# Superlattice disordering at short period: where the $L^2$ law fails

**System.** Model Si-doped AlGaAs/GaAs superlattices of period $L$ along $z\parallel[001]$, at 1100 K and fixed arsenic pressure. Al fraction on the group-III sites: $x=\bar x+u(z,t)$, with $\bar x=$ 0.2 and

$$u=\sum_{m\ge1}A_m(t)\cos k_m z,\qquad k_m=\frac{2\pi m}{L}.$$

**Premises**

- Continuum in $z$; layers coherent; electron density $n$ uniform and nondegenerate.
- Mobility $M$ and curvature $f''$ of the free-energy density keep their values at $\bar x$, so the equation for $u$ is linear.
- Kinematic diffraction: satellite intensity $I_m\propto A_m^2$. Define $R_m=-\,d\ln I_m/dt$.
- Group-III atoms move by equilibrium vacancies of charge $-3$, and $M$ is proportional to their concentration. That concentration varies as $e^{3E_F/k_BT}$, while $n\propto e^{E_F/k_BT}$. Hence $M\propto n^3$, and $D=Mf''=D_i(n/n_i)^r$ with $r=3$.

**Made-up readings and task**

| | Film A | Film B |
|---|---|---|
| $L$ (nm) | 3 | 12 |
| $n$ (cm$^{-3}$) | 10¹⁸ | 2 × 10¹⁸ |
| $R_1$ (s$^{-1}$) | 0.001 | – |
| $R_2$ (s$^{-1}$) | 0.006 | – |

Find $\tau_B$, the time in which $A_1$ of film B falls to $1/e$. Since $I_1\propto A_1^2$, $\tau=2/R_1$.

## Attempt: WRONG

1. Free energy per area: $F=\int f(x)\,dz$.
2. Flux: $J=-M\,\partial_z f'(x)=-D\,\partial_z u$.
3. Conservation gives $\partial_t u=D\,\partial_z^2u$, so
$$A_m\propto e^{-4\pi^2m^2Dt/L^2},\qquad R_m=\frac{8\pi^2m^2D}{L^2}.$$
4. Therefore $\tau\propto L^2(n_i/n)^3$. With $\tau_A=2/R_1=$ 2000 s,
$$\tau_B^{\rm wrong}=\tau_A\left(\frac{L_B}{L_A}\right)^2\left(\frac{n_A}{n_B}\right)^3.$$

Wrong answer: $\tau_B^{\rm wrong}=$ 4000 s.

## Symptom

Step 3 demands $R_2/R_1=4$. The readings give 6.00.

Put differently, film A yields two diffusivities:

- from $m=1$: 1.14 × 10⁻¹⁸ cm²/s
- from $m=2$: 1.71 × 10⁻¹⁸ cm²/s

Doping cannot reconcile them: the factor $(n/n_i)^3$ multiplies both rates equally.

## Faulty line

Step 1. It omits two energies of a coherent modulation:

- **Coherency strain.** With $\eta=d\ln a/dx$ ($a$ the lattice parameter), a biaxial strain of size $\eta u$ costs $Y\eta^2u^2$ per volume. Relaxing the stress along $z$ gives $Y=C_{11}+C_{12}-2C_{12}^2/C_{11}$.
- **Composition gradient.** Cost per volume: $\kappa(\partial_zu)^2$.

## Mended derivation

**Energy.**

$$F=\int\left[f(x)+Y\eta^2u^2+\kappa(\partial_zu)^2\right]dz.$$

**Diffusion potential.** Varying $u$ and integrating the gradient term by parts over a period, then linearising,

$$\mu=\text{const}+(f''+2Y\eta^2)\,u-2\kappa\,\partial_z^2u.$$

**Evolution.** With $J=-M\partial_z\mu$ and $D=Mf''$,

$$\partial_tu=D\left[(1+s)\,\partial_z^2u-\frac{2\kappa}{f''}\,\partial_z^4u\right],\qquad s=\frac{2Y\eta^2}{f''}.$$

**Harmonics.** Each derivative pair brings $-k_m^2$, so

$$R_m=2Dk_m^2\left(1+s+\frac{2\kappa k_m^2}{f''}\right).$$

**Intermixing time.** With $\Lambda^2=8\pi^2\kappa/f''$,

$$\tau=\frac{L^2}{4\pi^2D_i}\left(\frac{n_i}{n}\right)^3\frac{1}{1+s+\Lambda^2/L^2}.$$

The $L^2$ scaling returns for $L\to\infty$. The strain term does not depend on $L$: it changes the prefactor, not the scaling. The gradient term changes the scaling.

**Gradient term from the two satellites.** Let $q=\Lambda^2/[L_A^2(1+s)]$ and $\rho=R_2/(4R_1)$. Then

$$\rho=\frac{1+4q}{1+q}\quad\Rightarrow\quad q=\frac{\rho-1}{4-\rho}.$$

Here $\rho=$ 1.50 and $q=$ 0.200. With $\kappa=0$, $\rho$ would equal 1 for any $s$; strain alone cannot explain the symptom.

**Film B.** Dividing the two intermixing times cancels $D_i$, $n_i$ and $s$:

$$\tau_B=\tau_A\left(\frac{L_B}{L_A}\right)^2\left(\frac{n_A}{n_B}\right)^3\frac{1+q}{1+q\,L_A^2/L_B^2}.$$

**Result: $\tau_B=$ 4740 s.**

## Size of the error

**Time.** The attempt's $\tau_B$ is too short by 15.6 %. Film A's gradient term speeds its decay; the attempt carries that speed over to film B, where the term is smaller by $(L_A/L_B)^2$.

How far off is the $L^2$ law at other periods, once it has been fitted to film A? The plot shows the full $\tau$ divided by the value scaled from film A with $L^2$, for $q=$ 0.200 and the same doping in both. The ratio is 1 at film A's period of 3 nm, falls below 1 at shorter periods, and rises towards $1+q=$ 1.20 at longer ones, with film B already close to that limit.

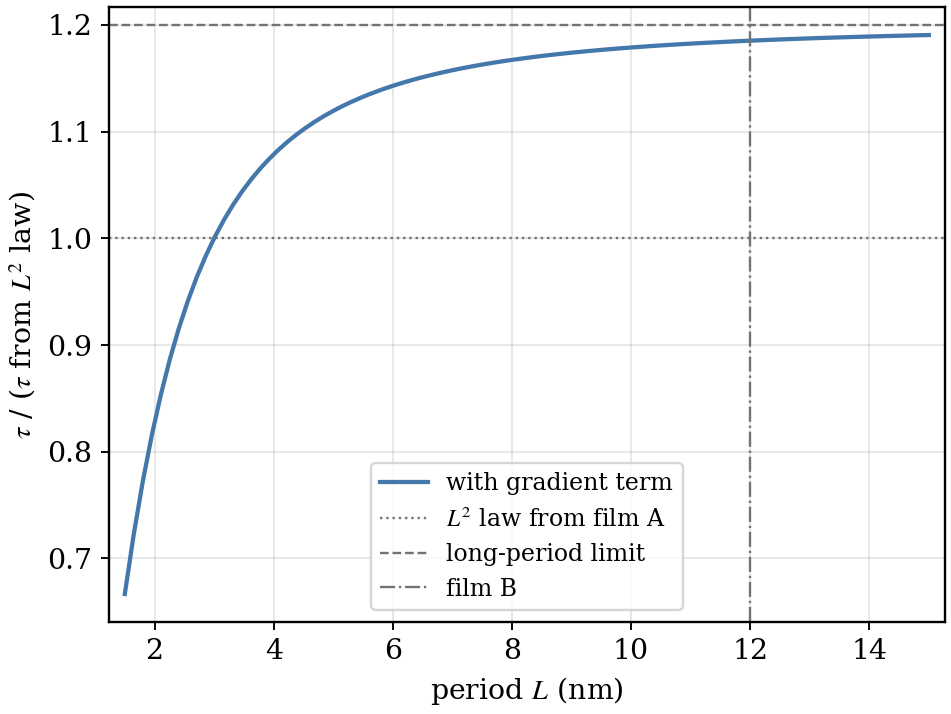

**Doping exponent.** Suppose $\tau_B$ were known and $r$ were inferred with the $L^2$ law:

$$r_{\rm app}=\frac{\ln\left[\tau_AL_B^2/(\tau_BL_A^2)\right]}{\ln(n_B/n_A)}.$$

This gives 2.75 instead of 3. The period effect would pass for a weaker doping dependence.

**Diffusivity.** Separating $D$ from $s$ needs $f''$ and the elastic data. Assume:

- ideal mixing on $N=$ 2.2 × 10²² cm$^{-3}$ group-III sites (assumed), so $f''=Nk_BT/[\bar x(1-\bar x)]=$ 2.09 × 10⁹ J/m³;
- $Y=$ 120 GPa and $\eta=$ 0.0015 (both assumed).

For film A of this model:

| Quantity | Value |
|---|---|
| strain term $s$ | 2.59 × 10⁻⁴ |
| gradient term $\Lambda^2/L_A^2=q(1+s)$ | 0.200 |
| $\kappa$ (J/m) | 4.76 × 10⁻¹¹ |
| $\Lambda$ (nm) | 1.34 |
| $D$ (cm²/s) | 9.50 × 10⁻¹⁹ |

The strain term is less than a hundredth of the gradient term. The attempt's $D$ from $m=1$ is too large by the factor $1+s+\Lambda^2/L_A^2=$ 1.20; its $D$ from $m=2$ is too large by $1+s+4\Lambda^2/L_A^2=$ 1.80. With both terms restored, the two satellites give one $D$.